\section*{Butler--Volmer kinetics in activities: lithium in a graphite film}

A graphite film touches a metal contact on one side and a lithium-conducting electrolyte on the other. Lithium ions enter the film through its edge face, each one paired with an electron from the contact. This tutorial derives the current density of that step when the electrolyte is concentrated and the film is a crowded solid. The derivation has three parts: a rate law in activities, its form for a regular solution, and the dependence of the exchange current on filling.

\section*{1. States, potentials and conventions}

The reaction is the one-electron step
\begin{equation}
\mathrm{O}^{+}+\mathrm{e}^{-}\rightleftharpoons \mathrm{R},
\end{equation}
where O$^+$ is the ion in the electrolyte and R is the neutral guest in the solid. State 1 is the pair on the left, state 2 is the guest on the right, and the symbol $\ddagger$ marks the transition state between them. The following conventions hold throughout.

\begin{itemize}
\item $\phi_m$ is the electric potential of the contact, $\phi_s$ that of the electrolyte at the reaction plane, and $\Delta\phi=\phi_m-\phi_s$.
\item $e>0$ is the elementary charge and $V_T=k_BT/e$ is the thermal voltage.
\item Oxidation, which removes guests from the solid, gives positive current. Insertion gives negative current.
\item Chemical potentials are energies per particle. The superscript $\ominus$ marks standard values, which depend on temperature but not on composition or voltage.
\end{itemize}

For each species the chemical potential is split into a concentration part and an excess part,
\begin{equation}
\mu_i=k_BT\ln\tilde c_i+\mu_i^{\rm ex},
\end{equation}
where $\tilde c_i$ is a dimensionless concentration. The excess part collects interactions, crowding and electrostatic energy. Its non-electrostatic composition dependence defines the activity coefficient $\gamma_i$, and the activity is $a_i=\gamma_i\tilde c_i$.

The ion carries the energy $+e\phi_s$ and the electron $-e\phi_m$, so their sum contains $-e\Delta\phi$. The guest is neutral. The two end states therefore have the potentials
\begin{align}
\mu_1&=\mu_1^\ominus+k_BT\ln(a_{\rm O}a_{\rm e})-e\Delta\phi,\\
\mu_2&=\mu_2^\ominus+k_BT\ln a_{\rm R}.
\end{align}
All activities are those at the reaction plane.

\section*{2. The landscape and the two rates}

Along the reaction coordinate the excess chemical potential rises from the well of state 1 to a maximum at $\ddagger$ and descends into the well of state 2. Two premises fix the maximum and the rate of crossing it.

\textbf{Premise A (transition-state theory).} The activated complexes that cross from one side are in quasi-equilibrium with the state on that side. They cross with a frequency $\nu$ that is the same in both directions and independent of composition and voltage. Their site fraction $c_\ddagger$ is small.

\textbf{Premise B (linear electrostatic energy).} The transition state lies a fraction $\alpha$ of the way from state 1 to state 2 in electrostatic energy, with a constant $0<\alpha<1$.

The electrostatic energy is $-e\Delta\phi$ in state 1 and zero in state 2. Premise B therefore gives
\begin{equation}
\mu_\ddagger^{\rm ex}=\mu_\ddagger^\ominus+k_BT\ln\gamma_\ddagger-(1-\alpha)e\Delta\phi .
\end{equation}

For reduction, quasi-equilibrium means $k_BT\ln c_\ddagger+\mu_\ddagger^{\rm ex}=\mu_1$. Solving for $c_\ddagger$ and multiplying by $\nu$ gives the reduction rate per site. Oxidation follows in the same way from $\mu_2$:
\begin{align}
r_{\rm red}&=\nu\exp\!\left[-\frac{\mu_\ddagger^{\rm ex}-\mu_1}{k_BT}\right],\\
r_{\rm ox}&=\nu\exp\!\left[-\frac{\mu_\ddagger^{\rm ex}-\mu_2}{k_BT}\right].
\end{align}

To see the landscape in the first of these, write $\mu_1=k_BT\ln(\tilde c_{\rm O}\tilde c_{\rm e})+\mu_1^{\rm ex}$. The reduction rate becomes $\nu\,\tilde c_{\rm O}\tilde c_{\rm e}$ times a Boltzmann factor of the barrier $\mu_\ddagger^{\rm ex}-\mu_1^{\rm ex}$. Composition thus acts through the number of reactants and through the height of the barrier.

Now insert the potentials. In the reduction exponent the voltage terms add to $-e\Delta\phi+(1-\alpha)e\Delta\phi=-\alpha e\Delta\phi$. In the oxidation exponent $+(1-\alpha)e\Delta\phi$ remains. Hence
\begin{align}
r_{\rm red}&=\nu\, e^{(\mu_1^\ominus-\mu_\ddagger^\ominus)/k_BT}\,\frac{a_{\rm O}a_{\rm e}}{\gamma_\ddagger}\,e^{-\alpha\Delta\phi/V_T},\\
r_{\rm ox}&=\nu\, e^{(\mu_2^\ominus-\mu_\ddagger^\ominus)/k_BT}\,\frac{a_{\rm R}}{\gamma_\ddagger}\,e^{(1-\alpha)\Delta\phi/V_T}.
\end{align}
Here $e$ with a superscript is the base of natural logarithms.

\section*{3. Local Nernst potential and overpotential}

The two rates are equal when $\mu_1=\mu_2$. Solving this condition for the voltage gives the Nernst potential
\begin{equation}
\Delta\phi_{\rm eq}=\Delta\phi^\ominus+V_T\ln\frac{a_{\rm O}a_{\rm e}}{a_{\rm R}},\qquad
\Delta\phi^\ominus=\frac{\mu_1^\ominus-\mu_2^\ominus}{e}.
\end{equation}
It is a local quantity because it contains the activities at the reaction plane at the moment considered. The overpotential is measured from it:
\begin{equation}
\eta=\Delta\phi-\Delta\phi_{\rm eq}=\frac{\mu_2-\mu_1}{e}.
\end{equation}
The second equality follows by subtracting the potentials of Section 1. The overpotential is thus the free-energy difference that drives the step, expressed as a voltage. Dividing the two rates gives
\begin{equation}
\frac{r_{\rm ox}}{r_{\rm red}}=e^{\eta/V_T},
\end{equation}
from which $\gamma_\ddagger$ has cancelled. The transition state sets the speed of the reaction, while the direction follows from $\eta$.

\section*{4. The exchange current density}

At $\eta=0$ both rates have the common value $r_0$. Insert $\Delta\phi_{\rm eq}$ into the reduction rate. The factor $e^{-\alpha\Delta\phi_{\rm eq}/V_T}$ supplies
\begin{equation}
e^{-\alpha(\mu_1^\ominus-\mu_2^\ominus)/k_BT}\left(\frac{a_{\rm O}a_{\rm e}}{a_{\rm R}}\right)^{-\alpha}.
\end{equation}
Collecting powers leaves $(a_{\rm O}a_{\rm e})^{1-\alpha}$ and $a_{\rm R}^{\alpha}$. The standard potentials combine into one constant:
\begin{align}
r_0&=k_0\,\frac{(a_{\rm O}a_{\rm e})^{1-\alpha}a_{\rm R}^{\alpha}}{\gamma_\ddagger},\\
k_0&=\nu\exp\!\left[-\frac{\mu_\ddagger^\ominus-(1-\alpha)\mu_1^\ominus-\alpha\mu_2^\ominus}{k_BT}\right].
\end{align}
The constant $k_0$ is a rate per site and has the unit s$^{-1}$.

Away from equilibrium, $\Delta\phi=\Delta\phi_{\rm eq}+\eta$ multiplies the oxidation rate by $e^{(1-\alpha)\eta/V_T}$ and the reduction rate by $e^{-\alpha\eta/V_T}$. Let $A_s$ be the area of the reacting face per site. Each event passes one elementary charge, so the current density is
\begin{align}
j&=j_0\left[e^{(1-\alpha)\eta/V_T}-e^{-\alpha\eta/V_T}\right],\\
j_0&=\frac{e k_0}{A_s}\,\frac{(a_{\rm O}a_{\rm e})^{1-\alpha}a_{\rm R}^{\alpha}}{\gamma_\ddagger}.
\end{align}
This is the Butler--Volmer equation in activities. If all activity coefficients equal 1, the activities become concentrations and $j_0$ is proportional to $(\tilde c_{\rm O}\tilde c_{\rm e})^{1-\alpha}\tilde c_{\rm R}^{\alpha}$.

The slope of the bracket at $\eta=0$ is $[(1-\alpha)+\alpha]/V_T=1/V_T$. At fixed interface composition the small-signal resistance of the step, for unit area, is therefore
\begin{equation}
R_{\rm ct}=\frac{V_T}{j_0}.
\end{equation}

\section*{5. A regular solution of guests}

Graphite consists of carbon layers, and the spaces between them are called galleries. A stage is a fixed periodic sequence of galleries that accept lithium and galleries that stay empty. Within one stage the set of available sites is fixed, and the composition variable is the filled fraction $x$ of these sites, with $0<x<1$.

\textbf{Premise C (regular solution).} Guests are distributed at random over equivalent sites, and their interaction contributes the mixing energy $\Omega x(1-x)$ per site, with $\Omega$ independent of $x$.

A positive $\Omega$ makes mixing of filled and empty sites cost energy, which corresponds to attraction between guests. The free energy per site is
\begin{equation}
\begin{split}
g(x)={}&k_BT\left[x\ln x+(1-x)\ln(1-x)\right]\\
&+\Omega x(1-x)+\mu_2^\ominus x,
\end{split}
\end{equation}
measured from the empty host. Its derivative is the chemical potential of the guest:
\begin{equation}
\mu_2=\frac{dg}{dx}=\mu_2^\ominus+k_BT\ln\frac{x}{1-x}+\Omega(1-2x).
\end{equation}
Comparison with Section 1 identifies the activity. With $\omega=\Omega/k_BT$,
\begin{equation}
a_{\rm R}=\frac{x}{1-x}\,e^{\omega(1-2x)}.
\end{equation}
This choice of standard state makes $a_{\rm R}=1$ at half filling.

The second derivative of $g$ is $k_BT/[x(1-x)]-2\Omega$. Since $x(1-x)\le 1/4$, it is at least $4k_BT-2\Omega$. For $\Omega<2k_BT$ the free energy is therefore convex, and a film of uniform composition does not separate into a filled and an empty phase. The remaining steps assume this condition.

\section*{6. A transition state that needs one site}

\textbf{Premise D (one-site transition state).} An activated complex blocks one guest site, and its energy does not depend on the filling of the other sites.

With a fraction $x$ of guests and a fraction $c_\ddagger$ of complexes, the fraction of vacant sites is $1-x-c_\ddagger$. The configurational free energy per site is
\begin{equation}
\begin{split}
g_{\rm conf}={}&k_BT\left[x\ln x+c_\ddagger\ln c_\ddagger\right]\\
&+k_BT(1-x-c_\ddagger)\ln(1-x-c_\ddagger).
\end{split}
\end{equation}
Differentiation with respect to $c_\ddagger$ at fixed $x$ gives
\begin{equation}
\frac{\partial g_{\rm conf}}{\partial c_\ddagger}=k_BT\ln\frac{c_\ddagger}{1-x-c_\ddagger}.
\end{equation}
In the limit of small $c_\ddagger$ this becomes $k_BT\ln c_\ddagger+k_BT\ln[1/(1-x)]$. The first term is the concentration part and the second is the excess part, so
\begin{equation}
\gamma_\ddagger=\frac{1}{1-x}.
\end{equation}

The electrons come from a metal contact whose composition is constant. Its electrons serve as the standard state, so $a_{\rm e}=1$. Inserting $a_{\rm R}$ and $\gamma_\ddagger$ into $j_0$ gives the power $-\alpha$ of $(1-x)$ from the activity and the power $+1$ from the transition state. The result is
\begin{equation}
j_0=\frac{e k_0}{A_s}\,a_{\rm O}^{1-\alpha}\,x^{\alpha}(1-x)^{1-\alpha}\,e^{\alpha\omega(1-2x)}.
\end{equation}

The separate rates show where the interaction acts. Expressed with $k_0$ and $\Delta\phi^\ominus$ they are
\begin{align}
r_{\rm red}&=k_0\,a_{\rm O}(1-x)\,e^{-\alpha(\Delta\phi-\Delta\phi^\ominus)/V_T},\\
r_{\rm ox}&=k_0\,x\,e^{\omega(1-2x)}\,e^{(1-\alpha)(\Delta\phi-\Delta\phi^\ominus)/V_T}.
\end{align}
At fixed voltage the insertion rate counts vacancies and does not contain $\Omega$. The interaction changes the removal rate, because it shifts the energy of the guest and, by Premise D, leaves the transition state where it was. It enters $j_0$ through the Nernst potential at which the two rates meet.

\section*{7. Symmetry and maximum of the exchange current}

Compare fillings $x$ and $1-x$ at the same $a_{\rm O}$. Taking the logarithm of the ratio gives
\begin{equation}
\ln\frac{j_0(x)}{j_0(1-x)}=(2\alpha-1)\ln\frac{x}{1-x}+2\alpha\omega(1-2x).
\end{equation}
A symmetric curve requires the right side to vanish for every $x$. As $x\to0$ the second term stays finite while the logarithm diverges, so its coefficient must be zero and $\alpha=1/2$. What remains is $\omega(1-2x)$, which vanishes for every $x$ only if $\omega=0$. The exchange current is therefore symmetric about half filling if and only if $\alpha=1/2$ and $\Omega=0$.

The maximum follows from
\begin{equation}
x(1-x)\frac{d\ln j_0}{dx}=\alpha-x-2\alpha\omega x(1-x).
\end{equation}
The right side is quadratic in $x$ (linear if $\omega=0$), positive at $x=0$ and negative at $x=1$. It has exactly one zero $x^*$ in between, where $j_0$ changes from rising to falling. For $\Omega>0$ the right side is already negative at $x=\alpha$, so attraction moves the maximum to $x^*<\alpha$. For $\alpha=1/2$ and $\omega>0$ the root inside the interval is
\begin{equation}
x^*=\frac{1+\omega-\sqrt{1+\omega^2}}{2\omega}.
\end{equation}

Filling also changes the overpotential when the voltage is held. At fixed $a_{\rm O}$,
\begin{equation}
\frac{d\Delta\phi_{\rm eq}}{dx}=-V_T\left[\frac{1}{x(1-x)}-2\omega\right],
\end{equation}
which is negative for $\omega<2$. As the film fills at constant $\Delta\phi$, $\eta$ rises, and a negative insertion overpotential moves toward zero.

\section*{8. Numerical illustration: a graphite film within one stage}

Consider a model film at 300 K in a stage in which every gallery accepts lithium. The assumed site pattern has one site per three in-plane unit cells, with neighbouring sites $\sqrt3\,a$ apart. The host is assumed to keep the lattice constants of pristine graphite, for which compiled values are $a=2.461$ \AA\ at 300 K (Wikipedia) and $c=6.7076$ \AA\ at 297 K (Lebedeva, 2016). The length $c$ spans two galleries. On an edge face that runs parallel to a row of neighbouring sites, the area per site is
\begin{equation}
A_s=\sqrt3\,a\,\frac{c}{2}=14.3\ \text{\AA}^2 .
\end{equation}

The kinetic and thermodynamic parameters are assumed: $k_0=10$ s$^{-1}$, $\alpha=0.5$, $\Omega=30$ meV and $a_{\rm O}=0.5$. They give $V_T=25.9$ mV and $\omega=1.16$. Since $\omega<2$, a model film of uniform composition does not separate into a filled and an empty phase. The prefactor is $ek_0/A_s=1.12$ mA/cm$^2$, and the exchange current peaks at $x^*=0.271$.

The filling $x$ runs from 0 to 1 in the plot of $j_0$, which compares $\Omega=30$ meV with $\Omega=0$ at fixed $T=300$ K, $k_0=10$ s$^{-1}$, $\alpha=0.5$ and $a_{\rm O}=0.5$. Without interaction the curve is symmetric about half filling. Attraction between guests raises $j_0$ below half filling and lowers it above, and the two curves cross at $x=1/2$.

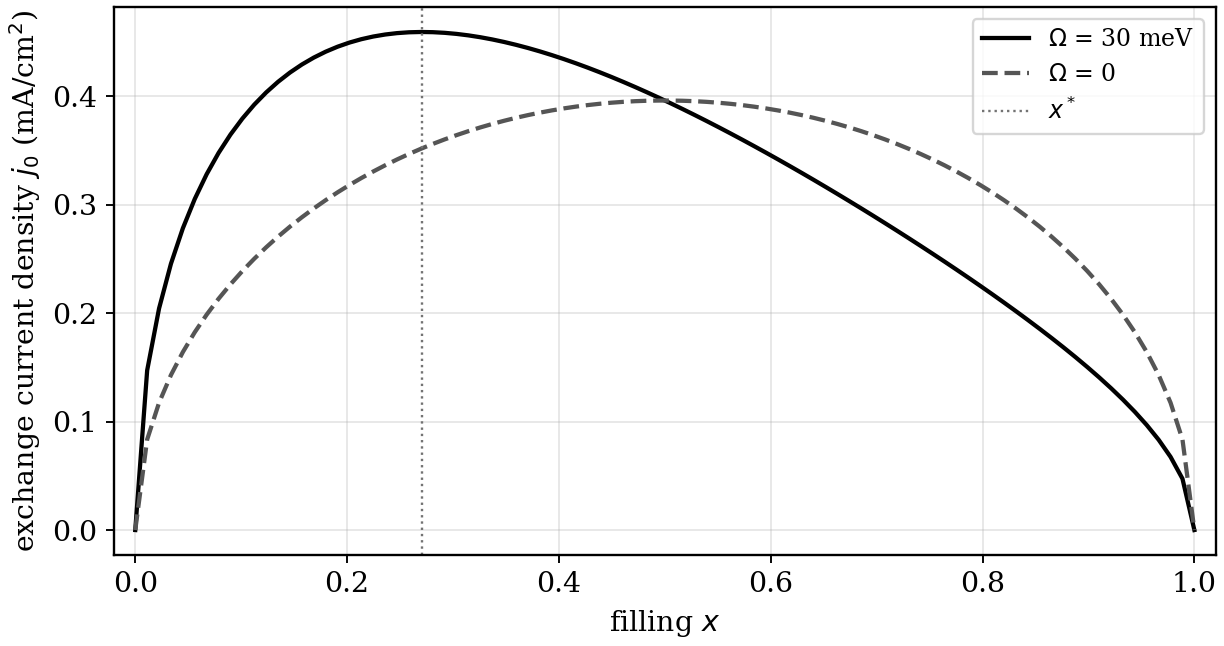

Now hold the voltage at $\Delta\phi-\Delta\phi^\ominus=-60$ mV and compare two fillings placed symmetrically about one half.

\begin{center}
\begin{tabular}{lrr}
\hline
Filling $x$ & 0.25 & 0.75\\
\hline
$\Delta\phi_{\rm eq}-\Delta\phi^\ominus$ (mV) & $-4.5$ & $-31.3$\\
$\eta$ (mV) & $-55.5$ & $-28.7$\\
$j_0$ (mA/cm$^2$) & $0.459$ & $0.257$\\
$R_{\rm ct}$ ($\Omega\,$cm$^2$) & $56.4$ & $101$\\
$j$ (mA/cm$^2$) & $-1.18$ & $-0.300$\\
\hline
\end{tabular}
\end{center}

In the last row the negative sign denotes insertion. The exchange current at the lower filling exceeds that at the higher filling by a factor of 1.79. With $\Omega=0$ and the same $\alpha$ this factor would be 1, so the asymmetry comes from the interaction. The insertion currents differ by the larger factor 3.95, because the fuller film has both a smaller exchange current and a smaller driving overpotential at the same voltage.